Dear colleague,

When you set your HfO₂ cell through a 10 kΩ series resistor, the resistor takes over voltage as the gap ahead of the filament closes, and this can arrest the runaway. How do the end of the runaway and the final resistance respond if you change the resistor, the voltage or the gap itself? For each change I will argue the sign first and then calculate the size.

**The model**

I take one filament, separated from the electrode by a gap of width $g$. The gap is ohmic, with resistance $R=R_0e^{g/d}$ for all $g>0$, where the prefactor $R_0$ and the tunnelling length $d$ are constants. All other resistance is in the series resistor $R_s$. The total voltage $V>0$ and the temperature are fixed, there is no capacitance, and the field in the gap is uniform. With $x=g/d$, that field is

$$E=\frac{V_{\rm gap}}{g}=\frac{V}{d\,x}\,\frac{R}{R+R_s}.\tag{1}$$

The gap stays put for $E\le E_c$. Above this threshold it closes at a speed that rises continuously from zero with $E$. By runaway I mean that closing raises the field and so accelerates itself.

You apply 2 V. I assume $R_0$ = 0.2 kΩ, $d$ = 0.25 nm, $E_c$ = 0.8 V/nm and an initial gap of 2 nm. All the numbers below belong to this model cell.

**Where the runaway ends**

Let $p=R_s/(R+R_s)$ be the resistor's share of the voltage. Since $\ln R=\ln R_0+x$, small changes in (1) obey

$$\delta\ln E=\Big(p-\frac1x\Big)\delta x+\delta\ln V-\delta\ln d-p\,\delta\ln\frac{R_s}{R_0}.\tag{2}$$

The first term holds two opposing effects of closing: the voltage drops over a shorter distance, and less of it is left for the gap. The field rises on closing only while $px<1$, that is, while

$$R>R_s\Big(\frac gd-1\Big).\tag{3}$$

For $x\le1$ this holds at any $R_s$. For $x>1$ the two sides are equal when

$$\frac{e^x}{x-1}=\frac{R_s}{R_0}.\tag{4}$$

The left side diverges at $x\to1$ and at $x\to\infty$, and has a single minimum, $e^2$, at $x=2$. For $R_s\le e^2R_0$, closing therefore never lowers the field. For $R_s>e^2R_0$ there are two roots, $1<x_-<2<x_*$. As a wide gap closes, the field climbs to a maximum $E_*$ at $x_*$, falls to a minimum $E_-$ at $x_-$, and then climbs again. At either root $p=1/x$, so that

$$R=R_s(x-1),\qquad E=\frac Vd\,\frac{x-1}{x^2}.\tag{5}$$

I call $x_*$ the turnover. The runaway ends there, at a resistance $R_*=R_s(x_*-1)$ that still exceeds $R_s$. Between the two roots, closing lowers the field and growth is self-limiting.

Suppose the gap starts beyond the turnover with $E>E_c$, and that $E_-<E_c$. It then settles at the single point $x_f$ between the roots where $E=E_c$. I call the resistance there the final resistance $R_f$.

Our cell meets these conditions. The field starts at 0.984 V/nm and peaks at 1.21 V/nm, where $x_*$ = 5.39 and $R_*$ = 43.9 kΩ. You can recognise this moment as the fastest fall of $\ln R$, because $\ln R$ is linear in $g$. The minimum field is 0.412 V/nm, below the threshold. The gap settles at $x_f$ = 3.12, a width of 0.781 nm, with $R_f$ = 4.54 kΩ and $p_f$ = 0.688.

**Three response formulas**

Differentiating the logarithm of (4) gives the shift of the turnover:

$$\delta x_*=\frac{x_*-1}{x_*-2}\,\delta\ln\frac{R_s}{R_0}.\tag{6}$$

Setting $\delta\ln E=0$ in (2) gives the shift of the final gap:

$$\delta x_f=\frac{x_f}{p_fx_f-1}\Big(p_f\,\delta\ln\frac{R_s}{R_0}-\delta\ln V+\delta\ln d\Big).\tag{7}$$

Both denominators are positive, since $x_*>2$ and $px>1$ between the roots. At the peak, the first term of (2) vanishes, leaving

$$\delta\ln E_*=\delta\ln V-\delta\ln d-\frac1{x_*}\,\delta\ln\frac{R_s}{R_0}.\tag{8}$$

For a parameter $a$, I define the exponent $S=\partial\ln R/\partial\ln a$, with $R$ standing for $R_*$ or $R_f$. Holding $S$ at its value for our cell, a factor $k$ in $a$ gives an estimated factor $k^S$ in the resistance. I compare each estimate with the full solution of (4) and of $E=E_c$, keeping the initial gap and $E_c$ fixed.

**1. Double the resistor**

At every gap the resistor now takes a larger share. That share reaches $1/x$ earlier, and the field also falls to $E_c$ earlier, so both gaps widen. Both resistances should more than double: $R_*/R_s=x_*-1$ grows, and so does the gap's final share of the voltage, $1-p_f=E_cdx_f/V$.

Equation (6) gives $R_*$ the exponent $(x_*-1)/(x_*-2)$ = 1.29. Equation (7) gives $R_f$ the exponent $p_fx_f/(p_fx_f-1)$ = 1.87. The full solution is $R_*$ = 105 kΩ and $R_f$ = 15.3 kΩ. The peak field, whose exponent by (8) is $-1/x_*$, drops by 11 percent.

**2. Raise the voltage by a factor of 1.1**

The voltage scales the whole curve $E(x)$ without moving its maximum, so $R_*$ cannot change. The gap must close further to bring the larger field down to $E_c$, so $R_f$ should fall.

By (7) the exponent of $R_f$ is $-x_f/(p_fx_f-1)$ = −2.72. The full solution is $R_f$ = 3.53 kΩ, and the peak field rises in proportion to $V$.

**3. Lengthen the tunnelling length by a factor of 1.1**

Each resistance now belongs to a proportionally wider gap, hence to a lower field. In terms of $x$ this acts as a lower voltage: $R_*$ should stay put and $R_f$ should rise.

The exponent of $R_f$ is $x_f/(p_fx_f-1)$ = 2.72, and the full solution is 5.96 kΩ. The turnover gap grows from 1.35 nm to 1.48 nm at unchanged resistance.

**4. Halve the prefactor**

The gap now conducts twice as well at every width, yet it should end at a higher resistance. The field (1) depends on $R_0$ and $R_s$ through their ratio alone, so the gaps move just as in the first change. The resistances are half of those found there, and those had more than doubled.

Adding $\delta\ln R_0$ to (6) and (7) gives the exponents $-1/(x_*-2)$ = −0.295 for $R_*$ and $-1/(p_fx_f-1)$ = −0.872 for $R_f$. The full solution is $R_*$ = 52.7 kΩ and $R_f$ = 7.67 kΩ.

The conditions for arrest hold after each of these four changes. The table gives new values divided by those of the original cell.

| Change | $R_*$, estimate | $R_*$, full | $R_f$, estimate | $R_f$, full | $E_*$, full |
|---|---|---|---|---|---|
| $R_s$ doubled | 2.45 | 2.40 | 3.66 | 3.38 | 0.888 |
| $V$ times 1.1 | 1 | 1 | 0.772 | 0.778 | 1.10 |
| $d$ times 1.1 | 1 | 1 | 1.30 | 1.31 | 0.909 |
| $R_0$ halved | 1.23 | 1.20 | 1.83 | 1.69 | 0.888 |

**5. Keep reducing the resistor**

A smaller resistor raises the field at every gap, including the minimum $E_-$. Once that minimum exceeds $E_c$, nothing stops the gap, so I predict a jump in the final resistance.

Put $E=E_c$ in (5) and write $\varepsilon=E_cd/V$, here 0.10. For $\varepsilon<1/4$, the root of $\varepsilon x^2-x+1=0$ that lies below 2, together with (4), gives

$$x_c=\frac{2}{1+\sqrt{1-4\varepsilon}},\qquad R_{s,\min}=R_0\,\frac{e^{x_c}}{x_c-1}.$$

For our cell $R_{s,\min}$ = 4.86 kΩ. As you pass below it, the final resistance jumps from 0.617 kΩ to the closed-gap value $R_0$. Between this resistor and $e^2R_0$ = 1.48 kΩ, the closing slows after the turnover, speeds up again and runs to completion. Below $e^2R_0$ it accelerates all the way.

The plot below shows the field (1) for four resistors at $V$ = 2 V, $R_0$ = 0.2 kΩ and $d$ = 0.25 nm; the gap closes from right to left, starting at $x$ = 8. With your original 10 kΩ the field peaks at $x_*$ and falls to $E_c$ at $x_f$, and doubling the resistor moves both points to wider gaps. At $R_{s,\min}$ the minimum just touches $E_c$, and at $e^2R_0$ the maximum and minimum have merged at $x=2$.

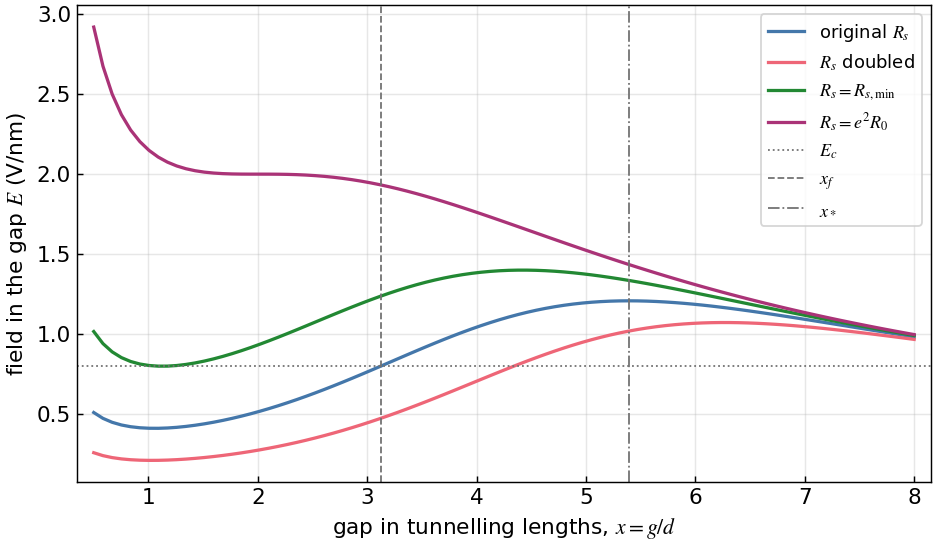

Raising the voltage removes the arrest in the same manner, since $E_-$ is proportional to $V$. With your original resistor, $x_-$ = 1.058, and (5) puts the limit at $V=E_cd\,x_-^2/(x_--1)$ = 3.88 V. Above that voltage you would still find the turnover at 43.9 kΩ, but the gap would close completely.